Response of the activation energy of current-driven hydrogen release

The ladder model

A bond between silicon and hydrogen or deuterium at a transistor interface is represented by a harmonic stretching mode of quantum ħω. Its levels j = 0, 1, 2, … lie at jħω above the ground level. The levels 0 to N, with N ≥ 1, are below a release threshold E_b. The atom is released when the mode first reaches level N+1, and it does not return. The height of this ladder is E_L = (N+1)ħω.

Transitions are random jumps, without memory, between neighbouring levels. The coupling is taken to be linear in the bond displacement, whose squared matrix element between levels j and j+1 is proportional to j+1. The rates are therefore (j+1)U for j → j+1 and jD for j → j−1. A lattice in equilibrium at temperature T contributes wn to U and w(n+1) to D, where

n = 1/[exp(βħω) − 1],  β = 1/(k_B T).

The current is taken to add the same amount G to both U and D. We take G proportional to the current and independent of T, and T independent of the current. With s = G/w,

U = w(n+s),  D = w(n+1+s).  (1)

On a ladder without a top, these rates give d⟨j⟩/dt = U(⟨j⟩+1) − D⟨j⟩ = w(n+s−⟨j⟩). Thus w is the damping rate of the vibrational energy, and the steady occupation n+s consists of a thermal part n and a driven part s. Unless stated otherwise, w and s do not depend on temperature.

Release rate and apparent activation energy

Let t_j be the mean time needed to reach level j+1 for the first time from level j. The mode waits in level j for a mean time 1/[(j+1)U + jD]. It then steps down with probability jD/[(j+1)U + jD], in which case it needs a further time t_(j−1) + t_j. Collecting the terms in t_j gives

(j+1)U t_j = 1 + jD t_(j−1),  t_0 = 1/U.

With r = U/D, the solution is (j+1)U t_j = 1 + 1/r + … + 1/r^j. The mean release time from the ground level is the sum of the t_j:

τ = Σ (1 + r + … + r^j)/[(j+1)U r^j],  j = 0, …, N.  (2)

For U ≪ D the last term dominates, and expansion in r gives

τ = [1 + (2 + 1/N)r + O(r²)]/[(N+1)U r^N].  (3)

We define the release rate R as the leading order of 1/τ:

R = (N+1)w (n+s)^(N+1)/(n+1+s)^N.  (4)

The apparent activation energy is E_a = −∂ ln R/∂β at fixed current, so it is positive when heating speeds up release. The current exponent is γ = ∂ ln R/∂ ln G at fixed T and w. Since n and s enter (4) through their sum, both quantities follow from one derivative,

B = ∂ ln R/∂n = ∂ ln R/∂s = (N+1)/(n+s) − N/(n+1+s),

which is positive. With dn/dβ = −ħω n(n+1), we obtain

E_a = ħω n(n+1)[(N+1)/(n+s) − N/(n+1+s)],  γ = sB.  (5)

These results hold for the rates (1) with constant w and s and with U ≪ D.

To read off signs, introduce the thermal fraction f = n/(n+s), the share of upward jumps that the lattice supplies. Equation (5) becomes

E_a = ħω f [n + 1 + N(n+1)/(n+1+s)].  (6)

For s > 0, both f and the bracket increase with n and decrease with s. Hence E_a rises on heating and falls with increasing drive. At s = 0 it equals E_L + nħω.

To estimate sizes, suppose that N(n+s) ≪ 1 and keep the leading order of (4) and (5):

R ≈ (N+1)w(n+s)^(N+1),  E_a ≈ E_L f,  γ ≈ (N+1)(1−f).  (7)

Each of the N+1 upward steps thus contributes ħω to E_a with the weight f, and one unit to γ with the weight 1−f. In this approximation E_a is halved at s = n and falls as E_L n/s for s ≫ n, although the ladder is as high as before.

The question

A model Si–D stretching mode is held at 125 °C. Its assumed parameters are ħω = 190 meV, E_b = 1.5 eV, w = 10⁹ s⁻¹ and, at the reference current, G = 10⁷ s⁻¹. All results below are properties of this model. Predict the sign and size of the change in E_a and R when, starting each time from this reference state,

(a) the current is doubled;

(b) the current is reduced to one tenth;

(c) the temperature is lowered to 25 °C;

(d) the damping rate w is doubled at fixed current;

(e) deuterium is replaced by light hydrogen, with the force constant, E_b, w and G assumed unchanged;

(f) w keeps its value at 125 °C but takes on the temperature dependence of an assumed decay into three lattice phonons of equal energy.

Prediction by reasoning

The reference ladder has N = 7 and E_L = 1.52 eV. Its occupations are n = 0.00395 and s = 0.0100. The driven part exceeds the thermal part, and f = 0.283. Equation (7) gives E_a ≈ 0.430 eV, less than a third of the ladder height, and γ ≈ 5.73. The rate varies approximately as the eighth power of n+s.

(a) Doubling the current doubles s and leaves n unchanged. Release becomes faster and E_a falls. Because n still contributes to the denominator of f, the fall is by less than half: f = 0.165 and E_a ≈ 0.251 eV. The occupation n+s grows by a factor of 1.72, so R grows by a factor of about 75.

(b) At one tenth of the current, s is smaller than n and the lattice supplies most of the upward jumps. The activation energy recovers towards E_L, with f = 0.798 and E_a ≈ 1.21 eV. The thermal part of the occupation remains, so n+s falls by much less than tenfold, to 0.355 of its reference value. The rate is multiplied by about 2.5 × 10⁻⁴.

(c) Cooling leaves s unchanged and lowers n to 6.15 × 10⁻⁴. Both R and E_a fall. Now f = 0.0579, which gives E_a ≈ 0.0880 eV. The sum n+s was already dominated by s and retains 0.761 of its value, so R is multiplied by about 0.11.

(d) Doubling w at fixed G halves s. This raises f to 0.441, and E_a rises to about 0.671 eV. Two effects compete in the rate: the prefactor w grows, while the occupation falls. From (4) and s = G/w,

∂ ln R/∂ ln w = 1 − γ  at fixed G and T.  (8)

Stronger damping therefore slows release when γ > 1, which by (7) means s > n/N. This condition holds throughout the change, and R is multiplied by about 0.057. At zero current γ vanishes, and the same change would double the rate.

(e) We treat the bond as a two-body oscillator, with masses of 28.085 amu for silicon, 2.014 amu for deuterium and 1.008 amu for light hydrogen. At a fixed force constant, ω varies as the inverse square root of the reduced mass, so the quantum grows to 264 meV. The same threshold now gives N = 5 and E_L = 1.58 eV.

The ladder height changes by less than a tenth, but the larger quantum lowers n to 4.55 × 10⁻⁴. The activation energy therefore falls, to about 0.0689 eV. The climb takes six steps instead of eight. Removing two factors of the small quantity n+s outweighs the decrease in n+s itself, and R grows by a factor of about 680.

(f) Each of the three phonons has the energy ħω/3 = 63.3 meV. This is below the transverse optical phonon energy of silicon, 64.1 meV (compiled wavenumber 517 cm⁻¹, Ioffe Institute). Let m = 1/[exp(βħω/3) − 1] be the occupation of these phonons. Emission of three is proportional to (1+m)³ and absorption to m³, with a common constant coefficient. The ratio of absorption to emission is exp(−βħω), so (1) remains valid, with

w ∝ (1+m)³ − m³ = 1 + 3m + 3m².

The damping acquires its own activation energy,

E_w = −d ln w/dβ = ħω m[1 − m²/(1 + 3m + 3m²)].

At fixed current, ln R now depends on β through both n and w. The chain rule and (8) give the total apparent activation energy

E_a′ = E_a + (1−γ)E_w,  (9)

where E_a and γ are given by (5). The rate at 125 °C is unchanged. Its slope is reduced, because γ > 1 and heating strengthens the damping that drains the driven occupation. With m = 0.187, the bracket in E_w is close to one, so E_w ≈ ħωm = 35.6 meV and E_a′ ≈ 0.262 eV.

Calculation

We now evaluate (4), (5) and (9) without the simplification (7). In the reference state the rate R_ref corresponds to a release time 1/R_ref = 9.60 × 10⁴ s. The activation energy is 0.427 eV, compared with 1.52 eV at zero current. The entry for case (f) below is E_a′, calculated with E_w = 34.9 meV.

Case | s/n | Activation energy (eV) | Change (eV) | γ | R/R_ref
Reference | 2.53 | 0.427 | 0 | 5.67 | 1
(a) Current doubled | 5.06 | 0.247 | -0.180 | 6.54 | 70.5
(b) One tenth of the current | 0.253 | 1.213 | +0.786 | 1.61 | 2.68 × 10⁻⁴
(c) Cooled to 25 °C | 16.3 | 0.087 | -0.340 | 7.47 | 0.115
(d) Damping doubled | 1.27 | 0.668 | +0.241 | 4.43 | 0.0595
(e) Light hydrogen | 22.0 | 0.068 | -0.359 | 5.69 | 714
(f) Three-phonon damping | 2.53 | 0.264 | -0.163 | 5.67 | 1

Every predicted sign is confirmed. The largest deviation of the estimates from the calculated values is 1.7 % for the activation energies and 7.1 % for the rate ratios. In cases (a) to (d), where N and ħω are fixed, E_a and γ move in opposite directions, as their weights f and 1−f in (7) require. A lower activation energy accompanies faster release in (a) and (e) but slower release in (c), so its change does not by itself determine the change in rate.

The premise U ≪ D can be checked against (2). In the reference state r = 0.0138. The full sum gives a release time longer than 1/R_ref by 3.0 %, and its logarithmic derivative gives an activation energy lower than (5) by 1.6 meV. The largest r in the table is 0.0234, in case (a), where the first correction in (3) is 5.0 %.

In case (f), raising the current up to four times its reference value reduces the positive term of (9) and enlarges the negative one. The two cancel at 2.54 times the reference current. At four times the reference current E_a′ = −0.078 eV, so heating slows the release.

The plot below shows the activation energy against the drive G, from (5) for the reference parameters and cases (c) to (e) and from (9) for case (f), with the temperature held at 125 °C except in (c). Each curve starts near the ladder height and falls to about half of it at s = n, which for the reference parameters means G = 3.95 × 10⁶ s⁻¹. Cooling and light hydrogen move the fall to lower currents, doubled damping moves it to higher currents, and only the curve for three-phonon damping drops below zero.

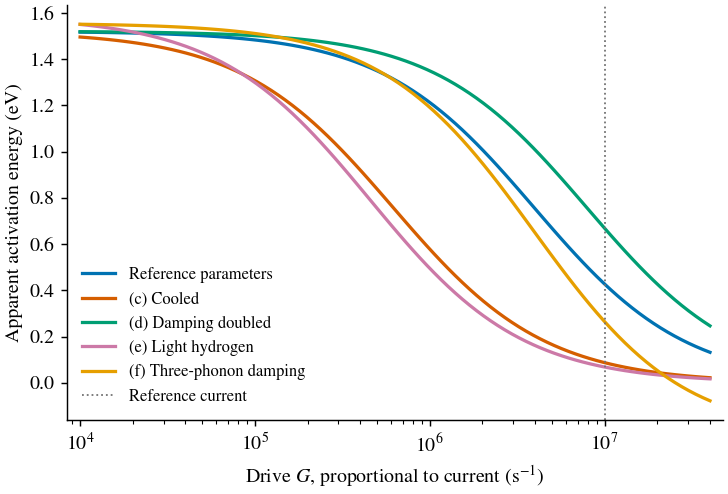

Consequences for lifetime projection

Return to constant w. Since E_a increases with T, the second derivative ∂² ln R/∂β² = −∂E_a/∂β is positive. The curve of ln R against β is convex and lies above each of its tangents. An Arrhenius extrapolation with the local activation energy therefore underestimates the rate at any other temperature within the range of (4).

For case (c), the extrapolation R_ref exp[−E_a(β − β_ref)], with E_a and β_ref taken at the reference state, predicts R/R_ref = 0.0154, whereas (4) gives 0.115. It overstates the release time by a factor of 7.47. As T → 0, n vanishes and the rate tends to (N+1)w s^(N+1)/(1+s)^N. At the reference current, cooling can thus lengthen the release time by at most a factor of 14.0.

Because E_a depends on s, the acceleration also fails to separate into a current factor and a temperature factor. Multiplying the ratios of cases (b) and (c) would give R/R_ref = 3.08 × 10⁻⁵ at one tenth of the current and 25 °C. Equation (4), with both changes made together, gives 3.51 × 10⁻⁸, which is smaller by a factor of 880. At the lower current the thermal fraction is larger at every temperature, and the same cooling slows the release more strongly.